# The fluorosilicate limit of a buffered oxide etch

## The bath and the claim

**Student:** A buffered oxide etch turns silica into dissolved fluorosilicate. The claim is that one bath can strip

$$N=\frac{V M K_{sp}}{\rho A d\,s^{2}} \tag{1}$$

wafers before $(\mathrm{NH_4})_2\mathrm{SiF_6}$ can precipitate. I don't accept that yet. The acid does the etching, and its concentration isn't even in the formula.

**Lecturer:** Then we fix the system first. The bath is well mixed and has a volume $V$, which we take as independent of composition and temperature. It starts free of silicon, with ammonium at concentration $s$, bifluoride $\mathrm{HF_2^-}$ at concentration $h$, and fluoride at $s-h$ to balance the charge. Each wafer carries an oxide of area $A$ and thickness $d$, with density $\rho$ and molar mass $M$, and the whole film is removed. No liquid is added, carried out or evaporated. We take the etch to run to completion as

$$\mathrm{SiO_2}+4\,\mathrm{HF_2^-}\longrightarrow \mathrm{SiF_6^{2-}}+2\,\mathrm{F^-}+2\,\mathrm{H_2O}. \tag{2}$$

So all dissolved silicon is $\mathrm{SiF_6^{2-}}$, and I call its concentration $c$. The acid enters as a condition: by (2), reaching a concentration $c$ requires $h\ge 4c$. While that holds, one mole of oxide gives one mole of fluorosilicate, whatever $h$ is.

**Student:** But you hold $s$ fixed while making a salt that contains two ammonium ions. That looks inconsistent.

**Lecturer:** Look for ammonium in (2). It isn't there. Four negative charges go in and four come out, so the etch needs no change in the cations. We admit no other reaction of ammonium, such as conversion to ammonia. Its one sink is then the solid,

$$(\mathrm{NH_4})_2\mathrm{SiF_6}(\text{solid})\rightleftharpoons 2\,\mathrm{NH_4^+}+\mathrm{SiF_6^{2-}}, \tag{3}$$

and up to the first appearance of that solid the ammonium concentration stays at $s$.

**Student:** And what is $K_{sp}$? If it is a pure number, (1) has the wrong dimensions.

**Lecturer:** Here it is a product of concentrations, with the unit $\mathrm{mol^3/L^3}$. We define it as the value of $[\mathrm{NH_4^+}]^2[\mathrm{SiF_6^{2-}}]$ in a solution in which the solid neither grows nor dissolves. Then $K_{sp}/s^2$ is a concentration, $VK_{sp}/s^2$ is an amount, and $\rho Ad/M$ is an amount too.

**Student:** That definition hides a claim. Why should the product have the same value in every such solution? And why should equality mark a boundary, with no solid on one side of it?

**Lecturer:** Both points have to be derived. We'll do it once by minimising a free energy, with no rates, and once by counting ions that attach to a crystal and leave it, with no free energy.

## First route: minimising the Gibbs energy

**Lecturer:** One wafer holds the oxide mass $\rho Ad$, so it delivers the amount

$$q=\frac{\rho Ad}{M} \tag{4}$$

of silicon. After $n>0$ wafers the bath contains $nq$ of silicon and $sV$ of ammonium. Now close the vessel, hold temperature $T$ and pressure fixed, and suppose that an amount $x$ of the solid has formed. By (3), the amounts of ammonium and fluorosilicate left in solution are

$$a=sV-2x,\qquad f=nq-x. \tag{5}$$

Neither can be negative, and neither can $x$. So $x$ lies between zero and the smaller of $nq$ and $sV/2$.

**Student:** Now you are letting the ammonium change after all.

**Lecturer:** Yes, because we must compare the clear bath with every state that contains solid. The second law selects the state of lowest Gibbs energy. For the dissolved ions we assume ideal chemical potentials,

$$\mu_i=\mu_i^\circ+RT\ln\frac{c_i}{c^\circ},$$

where $R$ is the gas constant, $c_i$ the concentration of the ion and $c^\circ=1\ \mathrm{mol/L}$ the standard concentration. The solid is a pure bulk phase with chemical potential $\mu_{\mathrm{cr}}$. The Gibbs energy whose derivatives with respect to the amounts give these potentials is

$$G(x)=G_0+x\mu_{\mathrm{cr}}+a\left[\mu_a^\circ+RT\left(\ln\frac{a}{Vc^\circ}-1\right)\right]+f\left[\mu_f^\circ+RT\left(\ln\frac{f}{Vc^\circ}-1\right)\right]. \tag{6}$$

The constant $G_0$ collects the terms that do not depend on $x$, including those of fluoride and bifluoride, which take no part in (3).

**Student:** Where does the $-1$ in each bracket come from?

**Lecturer:** From integrating the logarithm. The derivative of $a[\ln(a/Vc^\circ)-1]$ with respect to $a$ is $\ln(a/Vc^\circ)$, as the chemical potential requires. Now differentiate (6), using $da/dx=-2$ and $df/dx=-1$:

$$G'(x)=\mu_{\mathrm{cr}}-2\mu_a^\circ-\mu_f^\circ-RT\ln\frac{(a/V)^2(f/V)}{(c^\circ)^3}.$$

The standard Gibbs energy of dissolution is $\Delta G^\circ=2\mu_a^\circ+\mu_f^\circ-\mu_{\mathrm{cr}}$. Solid and solution coexist in equilibrium where $G'=0$, and there the concentration product equals

$$K_{sp}=(c^\circ)^3\exp\left(-\frac{\Delta G^\circ}{RT}\right). \tag{7}$$

The right side contains no concentration of the bath. That answers your first objection: at a given temperature and pressure, every saturated solution has the same product. With (7) the slope becomes

$$G'(x)=RT\ln\frac{K_{sp}V^3}{(sV-2x)^2\,(nq-x)}. \tag{8}$$

**Student:** A vanishing slope could be a maximum. And even if a little solid raises $G$, a lot of solid might lower it.

**Lecturer:** Differentiate once more:

$$G''(x)=RT\left(\frac{4}{sV-2x}+\frac{1}{nq-x}\right)>0. \tag{9}$$

The slope rises throughout the allowed interval. At the upper end one of the dissolved amounts goes to zero, so by (8) the slope goes to $+\infty$. That leaves two cases. If $G'(0)\ge0$, the slope is positive for every $x>0$, and any amount of solid, small or large, raises $G$. The minimum is at the end point $x=0$. If $G'(0)<0$, the slope crosses zero once, and the minimum lies at a positive $x$. The sign of the initial slope decides between a clear bath and a bath with solid.

**Student:** And in that initial slope the ammonium has its original concentration.

**Lecturer:** It does. Setting $x=0$ in (8) gives

$$G'(0)=RT\ln\frac{K_{sp}V}{s^2\,nq}. \tag{10}$$

This is non-negative for $n\le VK_{sp}/(qs^2)$. Insert (4), and the limiting load is

$$N=\frac{VK_{sp}}{q\,s^2}=\frac{VMK_{sp}}{\rho Ad\,s^2},$$

which is (1). Since wafers come whole, the largest admissible count is $\lfloor N\rfloor$, the integer part of $N$.

**Student:** For a salt with two cations I would have written $K_{sp}=(2c)^2c=4c^3$. Why is there no factor of four and no cube root?

**Lecturer:** Your expression takes the ammonium concentration to be $2c$, which describes the salt dissolved in water with no other source of ammonium. Here the buffer supplies the ammonium and the wafers supply the silicon, so $s$ and $c$ are set separately. The saturation concentration is $c_{\mathrm{sat}}=K_{sp}/s^2$. The two in the formula of the salt survives as the exponent of $s$.

## Second route: the growth rate of a test crystal

**Student:** All of that rests on a function $G$ that I have to take from you. Can you reach (1) from what the ions do?

**Lecturer:** Put chemical potentials aside and follow the process in time. The oxide surface recedes at a speed $v(t)$, which may change as the bath ages. It releases silicon at the rate $\rho v/M$ per unit area. With no solid yet taking any up,

$$V\frac{dc}{dt}=\frac{\rho A}{M}\,v(t).$$

A wafer is stripped when the time integral of $v$ reaches $d$. Each wafer therefore raises $c$ by $\rho Ad/(MV)$, and starting from $c=0$,

$$c_n=\frac{n\rho Ad}{MV}. \tag{11}$$

The etch speed has dropped out. It sets how long a wafer takes and leaves the increment unchanged.

Between wafers, put a test crystal of the salt in the bath. We take the limit in which its exchange of ions leaves the bath concentrations unchanged, and we ask whether it grows or shrinks.

**Student:** You are about to write a growth rate proportional to $s^2c$. That needs three ions to arrive at once, and it puts the answer in by hand.

**Lecturer:** We'll add them one at a time. Model the crystal as growing at a kink, a surface site that is reproduced one position further along when a formula unit is added. The kink has three states. Attaching an ammonium ion takes it from state 1 to state 2. Attaching a fluorosilicate ion takes it from 2 to 3. Attaching a second ammonium ion completes the unit and returns it to state 1. Each attachment is first order in the arriving ion, so the forward rates are

$$u_1=k_1s,\qquad u_2=k_2c,\qquad u_3=k_3s. \tag{12}$$

Each step can be undone by the detachment of that ion, at rates $b_1$, $b_2$ and $b_3$. All the $k_i$ and $b_i$ are positive and independent of the bath composition and of the crystal's size, and the kink has no memory of earlier steps.

Let $p_1$, $p_2$ and $p_3$ be the probabilities of the three states. In a steady state none of them changes, so the net current into each state equals the net current out of it. The same current $J$ then passes through all three steps:

$$J=u_1p_1-b_1p_2=u_2p_2-b_2p_3=u_3p_3-b_3p_1. \tag{13}$$

It is the net number of formula units added per kink per unit time.

**Student:** If the probabilities are steady, isn't that equilibrium already, with $J=0$?

**Lecturer:** No. The states describe the local shape of the kink, and that shape recurs while the crystal gains or loses units. We have to solve for $J$. Equations (13), together with $p_1+p_2+p_3=1$, are four linear equations for four unknowns. Their solution is $p_i=w_i/D$, with $D=w_1+w_2+w_3$ and

$$\begin{aligned}w_1&=u_2u_3+b_1u_3+b_1b_2,\\ w_2&=u_3u_1+b_2u_1+b_2b_3,\\ w_3&=u_1u_2+b_3u_2+b_3b_1.\end{aligned}$$

It is the unique steady state, because each of the three states can be reached from the others. Check the first step yourself.

**Student:** In $u_1w_1-b_1w_2$, the terms $u_1b_1u_3$ and $u_1b_1b_2$ each appear with both signs and cancel. I am left with $u_1u_2u_3-b_1b_2b_3$. The other two steps follow by cycling the indices, and they give the same difference.

**Lecturer:** So, with (12),

$$J=\frac{k_1k_2k_3\,s^2c-b_1b_2b_3}{D}. \tag{14}$$

The denominator depends on the concentrations, but it is a sum of positive terms and cannot change the sign. The factor $s^2c$ has come from three successive single-ion steps. Putting those steps in another order leaves the numerator's dependence on $s$ and $c$ as it is.

**Student:** You have six rate constants and no $K_{sp}$. You can't borrow (7), because that came from the first route.

**Lecturer:** I need the definition we began with and nothing from (7). Equation (14) holds for any ammonium and fluorosilicate concentrations. The crystal neither grows nor dissolves when $J=0$, and in every solution for which that happens the concentration product has the same value,

$$K_{sp}=\frac{b_1b_2b_3}{k_1k_2k_3}. \tag{15}$$

Now insert (11) and (15) into (14):

$$J=\frac{b_1b_2b_3}{D}\left(\frac{n\rho Ad\,s^2}{MVK_{sp}}-1\right). \tag{16}$$

For small $n$ the bracket is negative and the test crystal dissolves. For large $n$ it is positive and the crystal grows. The bracket is linear in $n$, so it changes sign once, at

$$n=\frac{VMK_{sp}}{\rho Ad\,s^2}=N.$$

That is (1) again.

**Student:** The thresholds coincide. Do the two routes agree away from the threshold?

**Lecturer:** Compare them. The product of the forward rates divided by the product of the backward rates is $n/N$. Equation (10) says that $G'(0)=-RT\ln(n/N)$. Hence

$$\frac{u_1u_2u_3}{b_1b_2b_3}=\exp\left(-\frac{G'(0)}{RT}\right)=\frac{n}{N}. \tag{17}$$

At every load, the kink moves in the direction that lowers the Gibbs energy.

## Cooling the bath

**Student:** Suppose I cool the bath and the etch slows down. Silicon then enters more slowly, so I should get more wafers out of it.

**Lecturer:** The speed cancelled in (11). With $V$, $s$ and the wafers fixed, temperature enters (1) through $K_{sp}$. Write $\Delta G^\circ=\Delta H^\circ-T\Delta S^\circ$, and take the standard enthalpy and entropy of dissolution as constant over the temperature interval. Then (7) gives, relative to a reference temperature $T_1$,

$$\frac{N(T)}{N(T_1)}=\frac{K_{sp}(T)}{K_{sp}(T_1)}=\exp\left[-\frac{\Delta H^\circ}{R}\left(\frac1T-\frac1{T_1}\right)\right]. \tag{18}$$

If dissolution absorbs heat, $\Delta H^\circ>0$, cooling lowers $K_{sp}$ and lowers the capacity in the same proportion.

**Student:** In the kinetic picture, cooling can slow attachment and detachment together. Why should it favour the solid?

**Lecturer:** Give each rate constant an Arrhenius form with a constant prefactor, with activation energies $E_i^+$ for the $k_i$ and $E_i^-$ for the $b_i$. Equation (15) then has the temperature dependence (18), with $\sum_iE_i^--\sum_iE_i^+$ in place of $\Delta H^\circ$. For the two routes to describe the same salt, those energies must be equal. A positive $\Delta H^\circ$ thus means that cooling reduces the product of the detachment rates by a larger factor than the product of the attachment rates.

**Student:** Show me how much that costs.

**Lecturer:** Take a bath of 20 L and wafers with 700 cm² of oxide, 1000 nm thick. The remaining parameters are assumed, so the results are those of a model bath. For the oxide, assume a density of 2.2 g/cm³ and a molar mass of 60 g/mol. For the solution, assume $s$ = 10 mol/L and $h$ = 2 mol/L. For the salt, assume $K_{sp}$ = 5 mol³/L³ at $T_1$ = 300 K and $\Delta H^\circ$ = 20 kJ/mol. Each wafer delivers $q$ = 2.57 mmol of silicon, and (1) and (18) give:

| $T$ (K) | $K_{sp}$ (mol³/L³) | $c_{\mathrm{sat}}$ (mmol/L) | $N$ | Whole wafers |
|---|---|---|---|---|
| 300 | 5 | 50 | 389.6 | 389 |
| 290 | 3.79 | 37.9 | 295.5 | 295 |
| 280 | 2.82 | 28.2 | 219.7 | 219 |

Cooling from 300 K to 280 K removes 43.6 percent of the capacity. The acid condition holds in every row. Even at the largest capacity, the etch has used the fraction $4c_{\mathrm{sat}}/h$ of the bifluoride, which is 10 percent.

**Student:** Then I'll etch warm and cool the bath afterwards. If I stop at 320 wafers, I am below the warm limit.

**Lecturer:** You are above the cold limit, though, and the state that minimises (6) depends on the present temperature and contents, whatever the history. Set $N(T)=n$ in (18) and solve for the temperature at which your bath becomes saturated:

$$\frac{1}{T_{\mathrm{sat}}}=\frac1{T_1}+\frac{R}{\Delta H^\circ}\ln\frac{N(T_1)}{n}. \tag{19}$$

For your load this is 292.8 K. At 280 K the ratio $n/N$ is 1.46, so the solid is stable and a test crystal grows, with no further wafer etched. For $\Delta H^\circ>0$, a bath that is to stay at or below saturation must have (1) evaluated at the lowest temperature it reaches while loaded.

How far can a loaded bath be cooled, and how much does the ammonium matter? The plot shows $N$ from (1) and (18) against temperature for the model bath, with $s$ = 10 mol/L, and for baths with less and with more ammonium, keeping the same volume, wafers and $K_{sp}(T)$. The model bath's capacity falls below your load of 320 wafers at $T_{\mathrm{sat}}$ = 292.8 K; since $N\propto s^{-2}$, the bath with less ammonium can be cooled further, while the one with more is overloaded over the whole range shown.

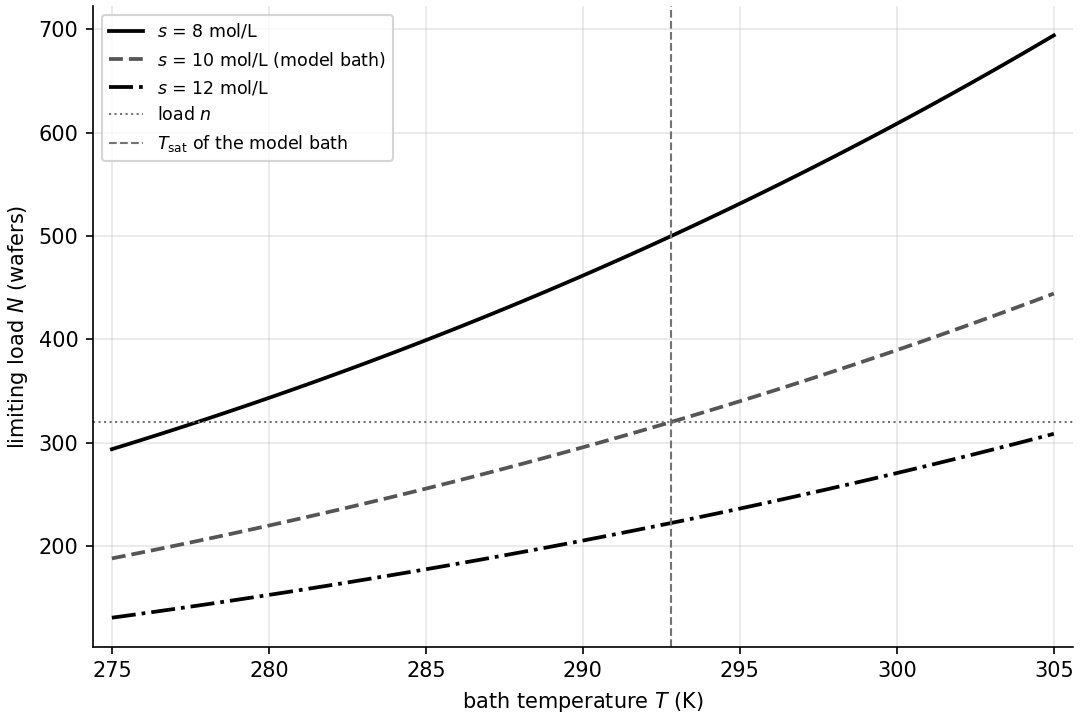

**Student:** And the amount that comes out is the excess, $q(n-N)$?

**Lecturer:** It is less, because beyond the threshold the solid does take up ammonium. The minimum of $G$ is at the zero of (8):

$$\left(s-\frac{2x}{V}\right)^2\frac{nq-x}{V}=K_{sp}. \tag{20}$$

The first factor is smaller than $s^2$, so the dissolved silicon $nq-x$ exceeds $VK_{sp}/s^2=Nq$. Therefore $x<q(n-N)$. For your cooled bath, (20) gives 0.254 mol of solid, against 0.257 mol from the simple excess.

## What each route assumes

**Student:** Then let me have the premises. I suspect your two derivations share more than you admit.

**Lecturer:** They share the description of the bath. It is well mixed, its volume is constant, and it starts without silicon. Each wafer loses its whole oxide, and all of that silicon stays in the bath as $\mathrm{SiF_6^{2-}}$. Ammonium has no sink other than the solid (3), which is the one solid considered. The acid lasts up to the limit, meaning $h\ge4K_{sp}/s^2$. Both also use the same definition of $K_{sp}$. They differ in how they show that this product is a constant and that it separates a clear bath from one that can deposit solid.

**Student:** What does the first route add?

**Lecturer:** It assumes that the equilibrium state minimises $G$ at fixed temperature and pressure, that the solid is a pure bulk phase, and that the ions have ideal chemical potentials. Activity coefficients that are constant over the compositions considered can be absorbed into the $\mu_i^\circ$, which changes the value of $K_{sp}$ and leaves every step intact. Reading (1) as $N\propto s^{-2}$ across different baths requires those coefficients to be the same in all of them. The cooling law adds constant $\Delta H^\circ$ and $\Delta S^\circ$. No growth mechanism is assumed, and the route yields the equilibrium amount of solid through (20).

**Student:** And the second?

**Lecturer:** It assumes that a crystal is present as a probe and grows through a recurring kink, one ion at a time and without memory. Attachment is first order, the rate constants do not depend on composition or crystal size, and the kink reaches its steady state at each bath concentration. The cooling law adds Arrhenius rates with constant prefactors. No free energy is assumed, and the route yields a rate of growth or dissolution per kink through (16).

**Student:** Neither route makes the first crystal. One treats the solid as bulk, and the other is handed a seed. So can you promise that wafer $\lfloor N\rfloor+1$ produces a precipitate?

**Lecturer:** The premises give no waiting time for a first crystal, so the statement is this. For $n\le N$, any amount of solid raises $G$, and adding a positive interfacial energy for a small crystal raises it further, so the clear bath is stable. For $n>N$, the minimum of $G$ contains bulk solid, and by (16) the test crystal, whose rate constants do not depend on its size, grows. Equation (1), with $K_{sp}$ taken at the temperature of the cooled bath, is the largest load at which that bath is stable against precipitation of $(\mathrm{NH_4})_2\mathrm{SiF_6}$.